# Skewness and excess kurtosis of the dopant-induced threshold spread

For Poisson dopants with mean number $M$ in a uniform depletion layer, linear response gives the threshold voltage a skewness $3\sqrt3/(4\sqrt M)$ and an excess kurtosis $9/(5M)$. This page derives both, starting from an attempt that gets the first right and the second wrong.

## Model and conventions

The device is an n-channel transistor with a silicon channel of 20 nm by 20 nm. Its depletion layer holds a mean number $M=$ 30 of boron atoms. The premises are:

- Depth $x$ runs from the oxide interface, $x=0$, to the depletion edge, $x=W_d$.
- The numbers of dopants in disjoint volumes are independent Poisson variables, with uniform mean density $N_A$. Hence $M=N_A A W_d$, where $A$ is the channel area.
- Every acceptor in the layer carries the charge $-q$, with $q>0$. Below the edge the silicon is neutral.
- One dopant acts on the threshold like a sheet of the same charge spread over $A$.
- Threshold is reached at a fixed band bending $\psi_s$, and inversion charge is left out of the electrostatics there.
- The shifts caused by single dopants are small enough to be added linearly.

**Weight of one dopant.** Let $\varepsilon_s$ be the permittivity of silicon and $C_{ox}$ the oxide capacitance per area. Add a sheet of $s$ acceptors per area at depth $x$. The depletion width changes to $W$, and the fixed band bending requires

$$\psi_s=\frac{q}{\varepsilon_s}\left(\frac{N_AW^2}{2}+s\,x\right)=\frac{qN_AW_d^2}{2\varepsilon_s},
\qquad W=\sqrt{W_d^2-\frac{2sx}{N_A}} .$$

The threshold voltage contains the depletion charge as $q(N_AW+s)/C_{ox}$. Its derivative with respect to $s$ at $s=0$ is $(q/C_{ox})(1-x/W_d)$. With $s=1/A$ for one dopant, the linear shift is

$$g(x)=g_0\left(1-\frac{x}{W_d}\right),\qquad g_0=\frac{q}{A\,C_{ox}} .$$

The deviation of the threshold from its mean is therefore

$$\delta V=\sum_i g(x_i)-\frac{M g_0}{2}.$$

**Moments and cumulants.** The central moments are $\mu_r=\langle \delta V^r\rangle$. The cumulants $\kappa_r$ of $\delta V$ are the derivatives of $\ln\langle e^{t\,\delta V}\rangle$ at $t=0$. Skewness and excess kurtosis are

$$\gamma_1=\frac{\kappa_3}{\kappa_2^{3/2}},\qquad \gamma_2=\frac{\kappa_4}{\kappa_2^2}=\frac{\mu_4}{\mu_2^2}-3 .$$

The last equality follows from expanding the logarithm of $1+\mu_2t^2/2+\mu_3t^3/6+\mu_4t^4/24+\dots$, which gives $\kappa_2=\mu_2$, $\kappa_3=\mu_3$ and $\kappa_4=\mu_4-3\mu_2^2$.

## Wrong attempt: do not use its fourth-order result

*This section contains an error. Its value for the excess kurtosis is wrong.*

Cut the layer into $K$ slices of equal thickness. Slice $k$ has weight $g_k$ and holds $n_k$ dopants, with mean $m=M/K$. Its contribution to the deviation is

$$X_k=g_k(n_k-m).$$

The second, third and fourth central moments of a Poisson count are $m$, $m$ and $m+3m^2$. For thin slices the terms in $m^2$ drop out, because their sum over the slices is of order $M^2/K$. Each slice then contributes $\langle X_k^r\rangle= m\,g_k^r$ for $r=2,3,4$.

The slices are independent, so their central moments add:

$$\mu_r=\sum_k m\,g_k^r\;\longrightarrow\;\frac{M}{W_d}\int_0^{W_d}g(x)^r\,dx=\frac{M g_0^r}{r+1},\qquad r=2,3,4.$$

The skewness is

$$\gamma_1=\frac{M g_0^3/4}{(M g_0^2/3)^{3/2}}=\frac{3\sqrt3}{4\sqrt M},$$

and the excess kurtosis is

$$\gamma_2^{\text{wrong}}=\frac{M g_0^4/5}{(M g_0^2/3)^2}-3=\frac{9}{5M}-3 .$$

For the channel above this gives $\gamma_2^{\text{wrong}}=$ −2.94.

## The symptom

The square of a real quantity has a mean that is not negative. Apply this to $\delta V^2-\mu_2$:

$$0\le\left\langle(\delta V^2-\mu_2)^2\right\rangle=\mu_4-\mu_2^2
\qquad\Longrightarrow\qquad \gamma_2\ge-2 .$$

The attempt's value of −2.94 lies below this bound. No distribution has such an excess kurtosis, whatever the device.

The bound exposes the formula whenever $9/(5M)-3<-2$, that is, for $M>9/5$. For a smaller $M$ the wrong formula passes this particular test, so passing it does not prove a result right.

There is a second sign of trouble. As $M$ grows, the wrong formula tends to $-3$. By the central limit theorem for a growing number of independent, equally distributed contributions with finite fourth moment, the standardised fourth moment should tend to the Gaussian value 3, and the excess to zero. The channel can be divided into such contributions by enlarging its area at fixed doping and depth, with $\delta V$ rescaled by its standard deviation.

## The faulty line

The faulty line is "their central moments add", applied at $r=4$.

Expand the fourth power of $\sum_k X_k$ and average. Since $\langle X_k\rangle=0$, every term with an unpaired factor vanishes. What remains is

$$\mu_4=\sum_k\langle X_k^4\rangle+3\sum_{k\ne l}\langle X_k^2\rangle\langle X_l^2\rangle .$$

The attempt kept the first sum and lost the second. Each pair term is of order $1/K^2$, but there are $K(K-1)$ ordered pairs, so their sum stays finite as the slices become thin.

At third order no such terms exist: in a product of three factors from more than one slice, at least one factor stands alone and averages to zero. The second and third central moments therefore do add. This is why the attempt's skewness is right.

The lost terms can be summed. Insert $\langle X_k^4\rangle=g_k^4(m+3m^2)$ and $\langle X_k^2\rangle=g_k^2m$:

$$\mu_4=m\sum_k g_k^4+3\Big(m\sum_k g_k^2\Big)^2 .$$

The part $3m^2g_k^4$ of each slice supplies the diagonal terms of the squared sum. In the limit of thin slices,

$$\mu_4=\frac{M g_0^4}{5}+3\left(\frac{M g_0^2}{3}\right)^2=g_0^4\left(\frac M5+\frac{M^2}{3}\right).$$

The quantity $Mg_0^4/5$ that the attempt called $\mu_4$ is in fact $\mu_4-3\mu_2^2=\kappa_4$. The attempt then subtracted 3 from a ratio in which the Gaussian part was already missing.

## Mended derivation

Cumulants add at every order for which they exist, because the logarithm turns the product of independent averages into a sum. For one slice, the Poisson average is

$$\ln\left\langle e^{t g_k n_k}\right\rangle=m\left(e^{t g_k}-1\right).$$

Add the slices, let them become thin, and include the shift of the mean:

$$\ln\left\langle e^{t\,\delta V}\right\rangle
=\frac{M}{W_d}\int_0^{W_d}\left(e^{t g(x)}-1\right)dx-\frac{M g_0t}{2}
=M\left(\frac{e^{g_0t}-1}{g_0t}-1-\frac{g_0t}{2}\right).$$

The shift of the mean changes the first cumulant alone. For $r\ge2$, differentiating $r$ times under the integral at $t=0$ gives

$$\kappa_r=\frac{M}{W_d}\int_0^{W_d}g(x)^r\,dx=\frac{M g_0^r}{r+1}.$$

The two shape parameters follow:

$$\boxed{\;\gamma_1=\frac{M g_0^3/4}{(M g_0^2/3)^{3/2}}=\frac{3\sqrt3}{4\sqrt M},\qquad
\gamma_2=\frac{M g_0^4/5}{(M g_0^2/3)^2}=\frac{9}{5M}\;}$$

Nothing is subtracted from $\kappa_4/\kappa_2^2$. The weight $g_0$ cancels in both ratios, so at given $M$ neither the oxide nor the permittivity of silicon enters the shape. Eliminating $M$ gives

$$\gamma_2=\frac{16}{15}\gamma_1^2 ,$$

a relation that can be tested on simulated thresholds without knowing $M$.

The mended excess kurtosis falls towards zero from above as $M$ grows, while the wrong one crosses the bound $-2$ at $M=9/5$ and tends to $-3$. Both are plotted against the mean number of dopants $M$, the only parameter on which they depend.

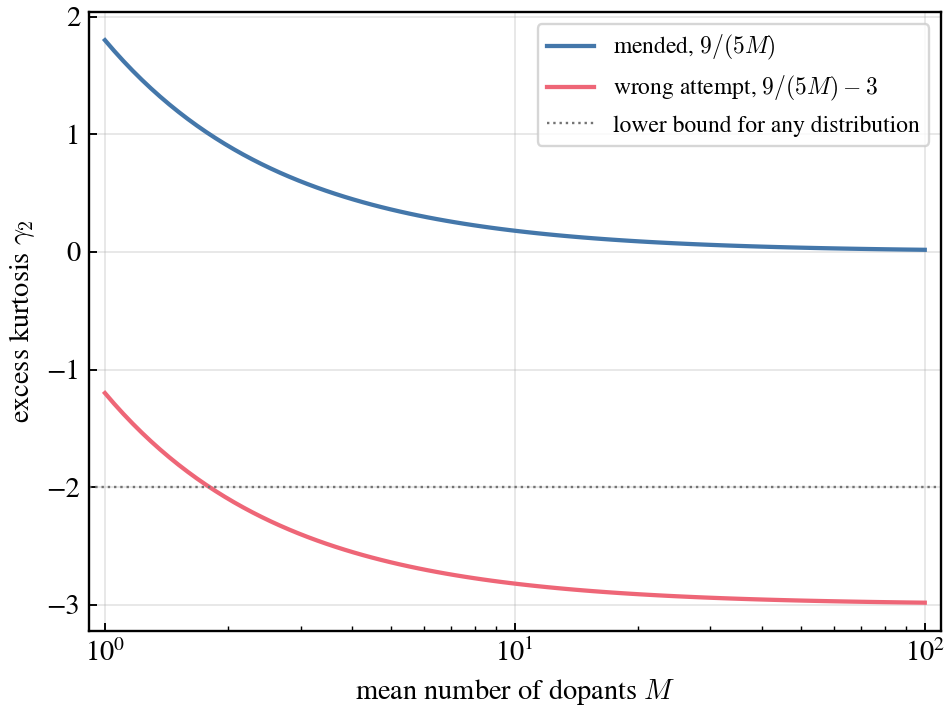

## An independent check: fix the count first

The result can also be reached without slices or cumulants. Write $y_i=1-x_i/W_d$. Each $y_i$ is uniform between 0 and 1, and

$$\frac{\delta V}{g_0}=\sum_{i=1}^{n}\left(y_i-\tfrac12\right)+\frac{n-M}{2},$$

where $n$ is the total count. The first term describes where the dopants sit, the second how many there are.

For a given $n$, use $\langle(y-\frac12)^2\rangle=1/12$ and $\langle(y-\frac12)^4\rangle=1/80$. The odd moments of $y-\frac12$ vanish. Hence

$$\left\langle\frac{\delta V^4}{g_0^4}\right\rangle_{\!n}
=\frac{n}{80}+\frac{n(n-1)}{48}+\frac{n(n-M)^2}{8}+\frac{(n-M)^4}{16}.$$

Now average over the Poisson count, with $\langle n(n-1)\rangle=M^2$, $\langle n(n-M)^2\rangle=M+M^2$ and $\langle(n-M)^4\rangle=M+3M^2$:

$$\frac{\mu_4}{g_0^4}=M\left(\frac1{80}+\frac18+\frac1{16}\right)+M^2\left(\frac1{48}+\frac18+\frac3{16}\right)=\frac M5+\frac{M^2}{3}.$$

This agrees with the sum over slices, pair terms included. Summing the expression for given $n$ numerically over the Poisson distribution with $M=$ 30 gives an excess kurtosis of 0.0600.

**Keep the count random.** The same split shows what a simulation changes if it places a fixed number $n$ of dopants in every device. The second term is then constant. The variance falls from $Mg_0^2/3$ to $ng_0^2/12$, the skewness vanishes by the symmetry $y\to1-y$, and

$$\gamma_2^{\text{fixed}}=\frac{n/80+n(n-1)/48}{(n/12)^2}-3=-\frac{6}{5n}.$$

With $n=M$ the standard deviation is halved, and the excess kurtosis has the opposite sign: −0.0400 for this channel. Both the skewness and the positive excess depend on the Poisson count.

## Size of the error in this channel

The shape parameters need $M$ alone. The spread in volts also needs the channel area and the oxide. The depletion depth and the doping follow from $M$, the area, the permittivity of silicon and the band bending. The further values are:

- The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute).
- The band bending at threshold is an assumed 1.0 V.
- The model gate oxide has an assumed relative permittivity of 3.9 and an assumed thickness of 1 nm.

Combining $\psi_s=qN_AW_d^2/(2\varepsilon_s)$ with $M=N_AAW_d$ gives

$$W_d=\frac{2\varepsilon_s\psi_sA}{qM}.$$

The depletion depth is 17.2 nm and the mean doping is 4.35 × 10¹⁸ cm⁻³. With $C_{ox}=\varepsilon_{ox}/t_{ox}$, where $\varepsilon_{ox}$ is the absolute oxide permittivity and $t_{ox}$ its thickness, a dopant at the interface shifts the threshold by $g_0=$ 11.6 mV. The standard deviation is $\sigma=g_0\sqrt{M/3}=$ 36.7 mV. These voltages are results of the model with its assumed parameters.

| Quantity | Mended | Wrong attempt |
|---|---|---|
| Skewness $\gamma_1$ | 0.237 | 0.237 |
| $\mu_4/\mu_2^2$ | 3.06 | 0.0600 |
| Excess kurtosis $\gamma_2$ | 0.0600 | −2.94 |
| $\mu_4^{1/4}$ in mV | 48.5 | 18.2 |

The error in the excess kurtosis is $-3$, independent of $M$. The fourth central moment itself comes out too small by the factor

$$\frac{M/5+M^2/3}{M/5}=1+\frac{5M}{3},$$

which is 51 here. The last row of the table shows the violated bound in volts: the wrong fourth root is smaller than $\sigma$, whereas $\mu_4\ge\mu_2^2$ requires it to be at least $\sigma$.

## What the error does to a simulation plan

Suppose $J$ independent devices are simulated within this model, and the variance is estimated with the known mean as

$$v=\frac1J\sum_{j=1}^{J}\delta V_j^2 .$$

Its mean is $\mu_2$. Its variance is that of one $\delta V^2$ divided by $J$:

$$\operatorname{var}(v)=\frac{\mu_4-\mu_2^2}{J}=\frac{\mu_2^2\,(2+\gamma_2)}{J}.$$

For a relative standard error $\rho$ of the estimated variance, the number of devices is therefore

$$J=\frac{2+\gamma_2}{\rho^2}.$$

With a target of $\rho=$ 5 percent, the mended excess kurtosis requires $J=$ 824. The wrong one yields −376, a negative number of devices. The plan fails for the same reason as before: $\mu_4-\mu_2^2$ has become negative.

## Exercises

**1. All dopants at the interface.** Replace the weight by the constant $g_0$, keeping the Poisson count. Find $\gamma_1$ and $\gamma_2$.

*Answer.* Now $\kappa_r=Mg_0^r$ for $r\ge2$, so $\gamma_1=1/\sqrt M$ and $\gamma_2=1/M$. For $M=$ 30 these are 0.183 and 0.0333. Both are smaller than for the linear weight, since $3\sqrt3/4>1$ and $9/5>1$.

**2. A less skewed channel.** Keep the doping and the depletion depth, and enlarge the square channel until the skewness is 0.1. Find the mean number of dopants and the side length.

*Answer.* Solving $\gamma_1=3\sqrt3/(4\sqrt M)$ for the mean number gives $M=27/(16\gamma_1^2)=$ 169. At fixed $N_A$ and $W_d$ the mean number is proportional to the area, so the side grows as $\sqrt M$, to 47.4 nm. The excess kurtosis is then $16\gamma_1^2/15=$ 0.0107.